# Choosing the misfit strain for a 20-step bunch

Parallel surface steps on a strained film attract one another through the elastic field, with energy $\alpha_1\ln d$ at separation $d$, and repel as $\alpha_2/d^2$. Their balance sets one length, $s=\sqrt{\alpha_2/\alpha_1}$. The figure shows the resulting end-to-end width $w$ of an isolated bunch of $N$ steps, from an isotropic elastic model with rough GaN constants and no thermal wandering. The goal is the black cross in (a): 20 steps within 18 nm. Which misfit strain $\varepsilon$ puts a bunch there?

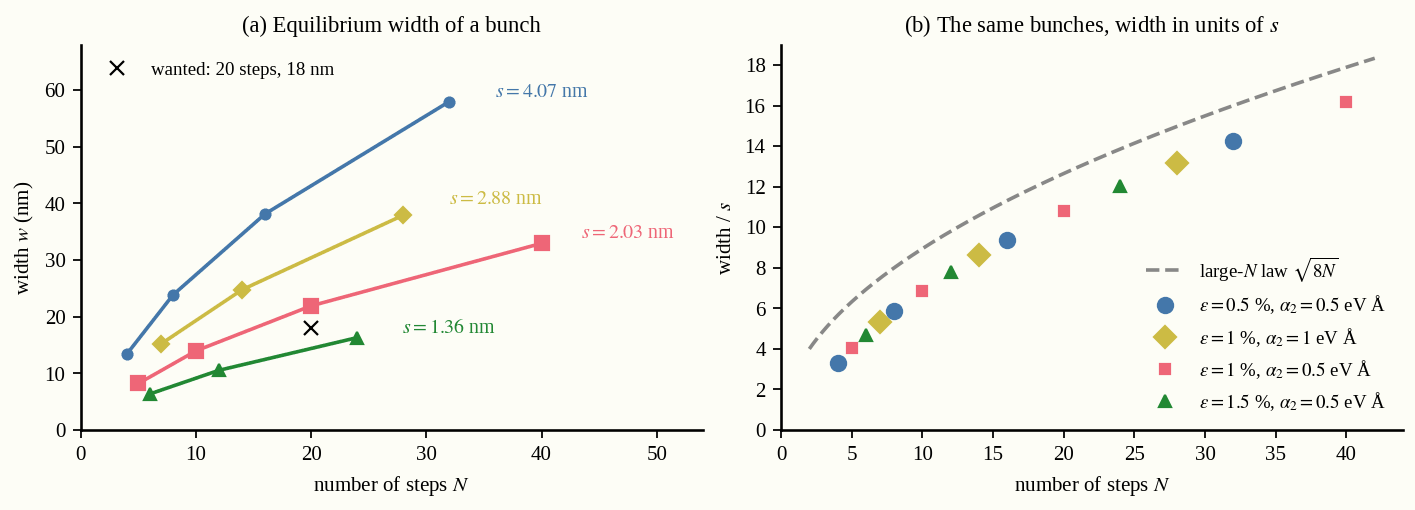

**Prediction: keep $\alpha_2=0.5$ eV Å, as for the salmon squares, and raise the strain from 1% to about 1.22%.**

In (b), all four series fall on one sequence, so $w/s$ depends only on $N$. Read the height of the salmon square at $N=20$ and divide 18 nm by it. This gives the required length, $s\approx1.67$ nm. The line force at each step is proportional to strain, so $\alpha_1\propto\varepsilon^2$ and $s\propto1/\varepsilon$. Scaling from the salmon series,

$$\varepsilon\approx1\%\times\frac{2.03}{1.67}\approx1.22\%.$$

**How the figure would change.** In (a), a new series at this strain would run between salmon and green, through the cross. Each point would lie 18% below the salmon point at the same $N$: a drop of about 1.5 nm at five steps, but nearly 6 nm at forty. In (b), the new markers would land exactly on the salmon squares. Strain changes the scale of the bunch and leaves the relative positions of its steps alone.

**What the dashed curve would cost.** Designing with $\sqrt{8N}$ gives $s\approx1.42$ nm and calls for 1.43% strain. The bunch would then be only about 15 nm wide, because at 20 steps the markers still lie well below the large-$N$ law.

**Using the setting.** A tolerance of ±1 nm on the width allows about ±0.07 percentage points of strain. The absolute value of 1.22% is less certain than this: $\alpha_2$ is a model value, and both GaN's elastic anisotropy and wandering at growth temperature shift the width by tens of per cent. A safer route is to measure one coherent 20-step bunch, of width $w_1$ at strain $\varepsilon_1$, and set

$$\varepsilon=\varepsilon_1\,\frac{w_1}{18\ \text{nm}}.$$

At fixed temperature and step properties, this rule survives wandering, whose confinement cost scales with length as the repulsion does.

Check coherence too. Twenty steps make a bunch 5.2 nm high, while the estimated critical thickness at 1% strain is roughly 4 to 17 nm, depending on the slip system, and falls as strain rises. If dislocations relax part of the misfit, the bunch widens again. The strain to put into the rule is the one the film retains.